# Maximum temperature depression of a thin-film Peltier cooler

## Problem

A single-stage thin-film cooler sits on a processor die. Its cold plate, at temperature $T_c$, draws a heat load $Q_c$ from the die. A heat sink holds its hot plate at $T_h$ = 350 K. Between the plates stand $N$ couples, each of one p-type and one n-type leg. All $2N$ legs are electrically in series and thermally in parallel.

The legs model a Bi₂Te₃/Sb₂Te₃ superlattice as a homogeneous medium, with transport across the layers. Every value in the table is an assumed parameter, so the results are those of the model and not of a measured superlattice.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Number of couples | $N$ | 25 |
| Leg length (film thickness) | $L$ | 10 µm |
| Side of the square leg, area $A=w^2$ | $w$ | 100 µm |
| Seebeck coefficient, $+s$ for p and $-s$ for n | $s$ | 0.2 mV/K |
| Resistivity, both types | $\rho$ | 10 Ω µm |
| Total thermal conductivity at zero current, both types | $\kappa$ | 1.5 W/(m K) |
| Specific contact resistance at each leg end | $\rho_c$ | 20 Ω µm² |

Premises:

- The state is steady, and transport in each leg is one-dimensional.
- $s$, $\rho$, $\kappa$ and $\rho_c$ do not depend on temperature.
- Each plate is isothermal, and there is no thermal resistance between plate and leg or between cold plate and die.
- No heat crosses the gaps between the legs or leaves their side walls.
- The metal links have zero resistance and zero Seebeck coefficient.

Tasks:

1. Derive $Q_c$ and the voltage as functions of the current $I$ and the plate temperatures.
2. Derive the largest depression $\Delta T=T_h-T_c$ at zero load, and the current that gives it.
3. Evaluate both, with the voltage and the electrical power.
4. Find how the contacts and the leg length affect the result.
5. For a load of 5 W, find the lowest $T_c$ and the sink resistance that holds $T_h$ with coolant at $T_0$ = 300 K. Compare with the die mounted directly on that sink.

## Solution

### 1. Heat balance

Let $x$ run from the cold end of a leg ($x=0$) to the hot end ($x=L$). Fluxes are positive along $+x$. For $I>0$ the current runs from cold to hot in the p legs and from hot to cold in the n legs. Seebeck coefficient and current density both change sign between the two types, so both carry the same heat. It suffices to treat a p leg, with $j=I/A$.

With the Kelvin relation $\Pi=sT$ for the Peltier coefficient, the heat flux $q$ and the electric field $E$ are

$$q=sTj-\kappa T',\qquad E=\rho j+sT',$$

where a prime means $d/dx$. Steady energy conservation requires $q'=jE$. For constant $s$ the term $sjT'$ appears on both sides and cancels:

$$\kappa T''=-\rho j^2 .$$

With $T(0)=T_c$ and $T(L)=T_h$,

$$T(x)=T_c+\Delta T\,\frac{x}{L}+\frac{\rho j^2}{2\kappa}\,x(L-x).$$

The fluxes at the two ends follow:

$$q(0)=sT_cj-\frac{\kappa\,\Delta T}{L}-\frac{\rho j^2L}{2},\qquad q(L)=sT_hj-\frac{\kappa\,\Delta T}{L}+\frac{\rho j^2L}{2}.$$

Each contact releases $\rho_cj^2$ per unit area at its own plate. The load is therefore $Q_c=2NA\,[q(0)-\rho_cj^2]$, and the heat passed to the sink is $Q_h=2NA\,[q(L)+\rho_cj^2]$. Define the Seebeck coefficient, resistance and thermal conductance of the whole cooler:

$$S=2Ns,\qquad R=\frac{2N(\rho L+2\rho_c)}{A},\qquad K=\frac{2N\kappa A}{L}.$$

Then

$$Q_c=ST_cI-\tfrac12I^2R-K\,\Delta T, \tag{1}$$

$$Q_h=ST_hI+\tfrac12I^2R-K\,\Delta T. \tag{2}$$

The three terms of (1) are Peltier pumping, half of the Joule heat, and conduction back from the hot plate.

Integrating $E$ along all legs and adding the contact drops $\rho_cj$ gives the voltage. The power $P=IV$ equals the difference of (2) and (1):

$$V=IR+S\,\Delta T,\qquad P=IV=Q_h-Q_c. \tag{3}$$

### 2. Largest depression

Hold $T_h$ and $Q_c\ge0$ fixed and take $I\ge0$. Equation (1) is linear in $T_c$, so each current gives one positive cold-plate temperature:

$$T_c=\frac{KT_h+Q_c+\tfrac12I^2R}{K+SI}.$$

To find its minimum, complete the square in $I$ in (1) and divide by $K$:

$$T_c+\tfrac12ZT_c^2=T_h+\frac{Q_c}{K}+\frac{R}{2K}\left(I-\frac{ST_c}{R}\right)^2,\qquad Z\equiv\frac{S^2}{RK}. \tag{4}$$

The figure of merit $Z$ has the unit (V/K)²/(Ω · W/K) = 1/K, since V²/Ω = W.

The left side of (4) increases with $T_c$ for $T_c>0$. The last term on the right cannot be negative. Hence $T_c$ is lowest when that term vanishes, and the positive root of the remaining quadratic gives

$$T_{c,\min}=\frac{\sqrt{1+2Z\,(T_h+Q_c/K)}-1}{Z},\qquad I_{\rm opt}=\frac{S\,T_{c,\min}}{R}. \tag{5}$$

At zero load, (4) and (5) give the result sought:

$$\boxed{\Delta T_{\max}=\tfrac12ZT_{c,\min}^2,\qquad I_{\rm opt}=\frac{S\,T_{c,\min}}{R},\qquad T_{c,\min}=\frac{\sqrt{1+2ZT_h}-1}{Z}} \tag{6}$$

Two consequences:

- Inserting $I_{\rm opt}R=ST_{c,\min}$ in (3) gives $V=ST_h$ at the optimum, whatever the load.
- Setting $T_c=T_h$ in (4) at the optimum gives the load at which the depression vanishes:

$$Q_{\max}=\frac{S^2T_h^2}{2R}=\frac{NAs^2T_h^2}{\rho L+2\rho_c}. \tag{7}$$

### 3. Numbers at zero load

Parameters of the cooler, with 50 legs of area $A$ = 0.0100 mm²:

- $S$ = 50 × 0.2 mV/K = 10 mV/K
- $R$ = 50 × (100 + 40) Ω µm² / (100 µm)² = 0.700 Ω
- $K$ = 50 × 1.5 W/(m K) × 0.0100 mm² / (10 µm) = 0.0750 W/K
- $Z$ = (0.0100 V/K)² / (0.700 Ω × 0.0750 W/K) = 0.001905 K⁻¹

Thus $ZT_h$ = 0.6667 and $\sqrt{1+2ZT_h}$ = 1.5275. From (6) and (3):

- $T_{c,\min}$ = 0.5275 / (0.001905 K⁻¹) = 277.0 K
- $\Delta T_{\max}$ = **73.0 K**
- $I_{\rm opt}$ = 0.0100 V/K × 277.0 K / (0.700 Ω) = **3.96 A**
- $V$ = 0.0100 V/K × 350 K = 3.50 V
- $P$ = 3.96 A × 3.50 V = 13.8 W

Check with (1): the Peltier term removes 10.96 W from the cold plate. Joule heat returns 5.48 W and conduction returns 5.48 W. Each is half of the Peltier term, as (6) requires, and the net load is zero.

### 4. Contacts and leg length

In $Z=S^2/(RK)$ the factors $N$ and $A$ cancel:

$$Z=\frac{z}{1+2\rho_c/(\rho L)},\qquad z=\frac{s^2}{\rho\kappa}. \tag{8}$$

More couples or wider legs thus raise $Q_{\max}$ and leave $\Delta T_{\max}$ unchanged.

With $\rho_c=0$ the length cancels too. Then $Z=z$ = 0.00267 K⁻¹, and (6) gives $\Delta T_{\max}$ = 90.1 K. The assumed contacts cost 17.0 K of this. They halve $Z$ at the length $L=2\rho_c/\rho$ = 4.0 µm.

Inserting (8) into (6) gives $\Delta T_{\max}$ as a function of $L$, plotted at zero load and $T_h$ = 350 K for the assumed $\rho_c$ = 20 Ω µm² and for 2 and 200 Ω µm², with $s$, $\rho$ and $\kappa$ fixed. The contacts suppress the depression in short legs, while for long legs every curve rises toward the contact-free limit of 90.1 K. Since $\rho_c$ and $L$ enter only through their ratio, the curves have the same shape on the logarithmic axis, and a lower contact resistance gives the same depression with a proportionally thinner film.

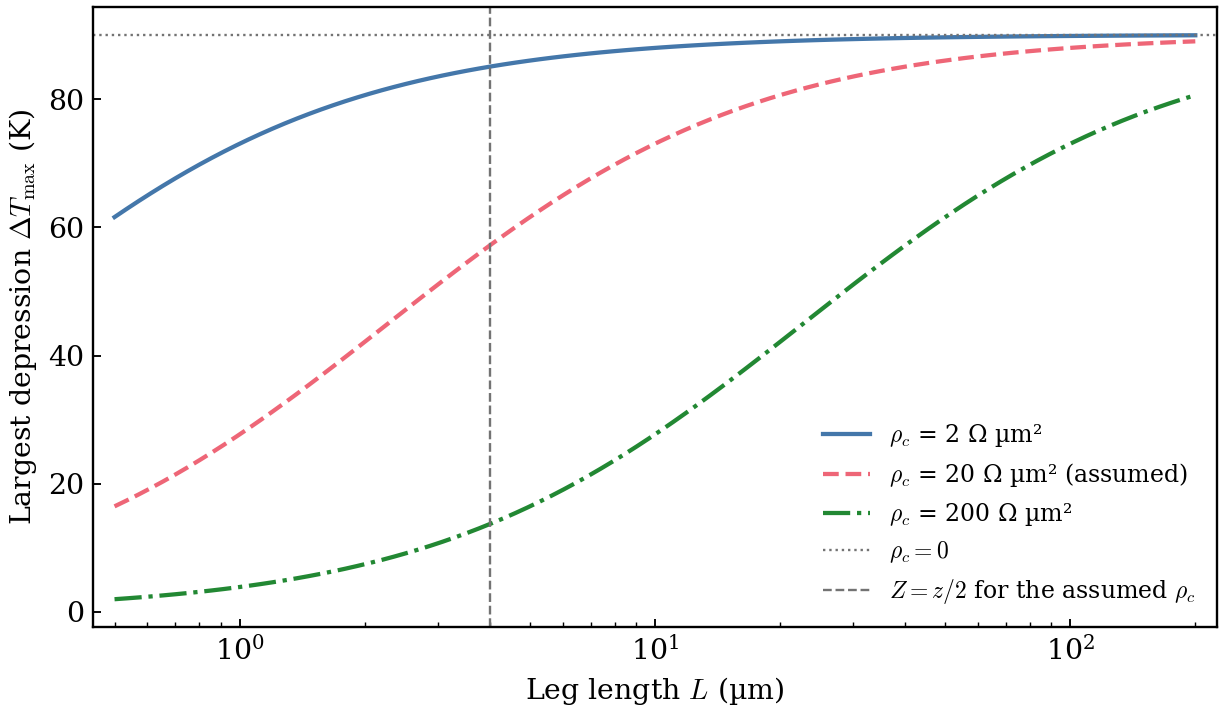

By (4), a larger $Z$ gives a lower $T_{c,\min}$ at zero load. By (8), longer legs therefore raise $\Delta T_{\max}$, while by (7) they lower $Q_{\max}$. With the other parameters fixed:

| $L$ (µm) | $ZT_h$ | $\Delta T_{\max}$ (K) | $Q_{\max}$ (W) |
|---|---|---|---|
| 2 | 0.311 | 42.1 | 20.4 |
| 5 | 0.519 | 61.6 | 13.6 |
| 10 | 0.667 | 73.0 | 8.75 |
| 20 | 0.778 | 80.6 | 5.10 |

### 5. Operation under load

Return to $L$ = 10 µm. The load $Q_c$ = 5 W is below $Q_{\max}$ = 8.75 W, so a positive depression is possible. In (5) the load adds $Q_c/K$ = 66.7 K to $T_h$. Then:

- $T_{c,\min}$ = **319.5 K**, so $\Delta T$ = 30.5 K
- $I_{\rm opt}$ = 4.56 A, again at $V$ = 3.50 V
- $P$ = 16.0 W, for a coefficient of performance $Q_c/P$ = 0.313
- $Q_h=Q_c+P$ = 21.0 W

Define the sink resistance $\theta$ by $T_h=T_0+\theta Q_h$. The required value is

$\theta$ = 50.0 K / (21.0 W) = **2.38 K/W**.

If the same load flows directly into this sink, with no added interface resistance, the die is at $T_{\rm direct}=T_0+\theta Q_c$ = 311.9 K. With the cooler it is at $T_c=T_0+\theta(Q_c+P)-\Delta T$. Subtracting,

$$T_c-T_{\rm direct}=\theta P-\Delta T .$$

The cooler lowers the die temperature when its depression exceeds the rise $\theta P$ that its own power causes in the sink. Here $\theta P$ = 38.1 K is larger than $\Delta T$ = 30.5 K. At this operating point the model die is 7.5 K warmer with the cooler than without it, although it is colder than the hot plate.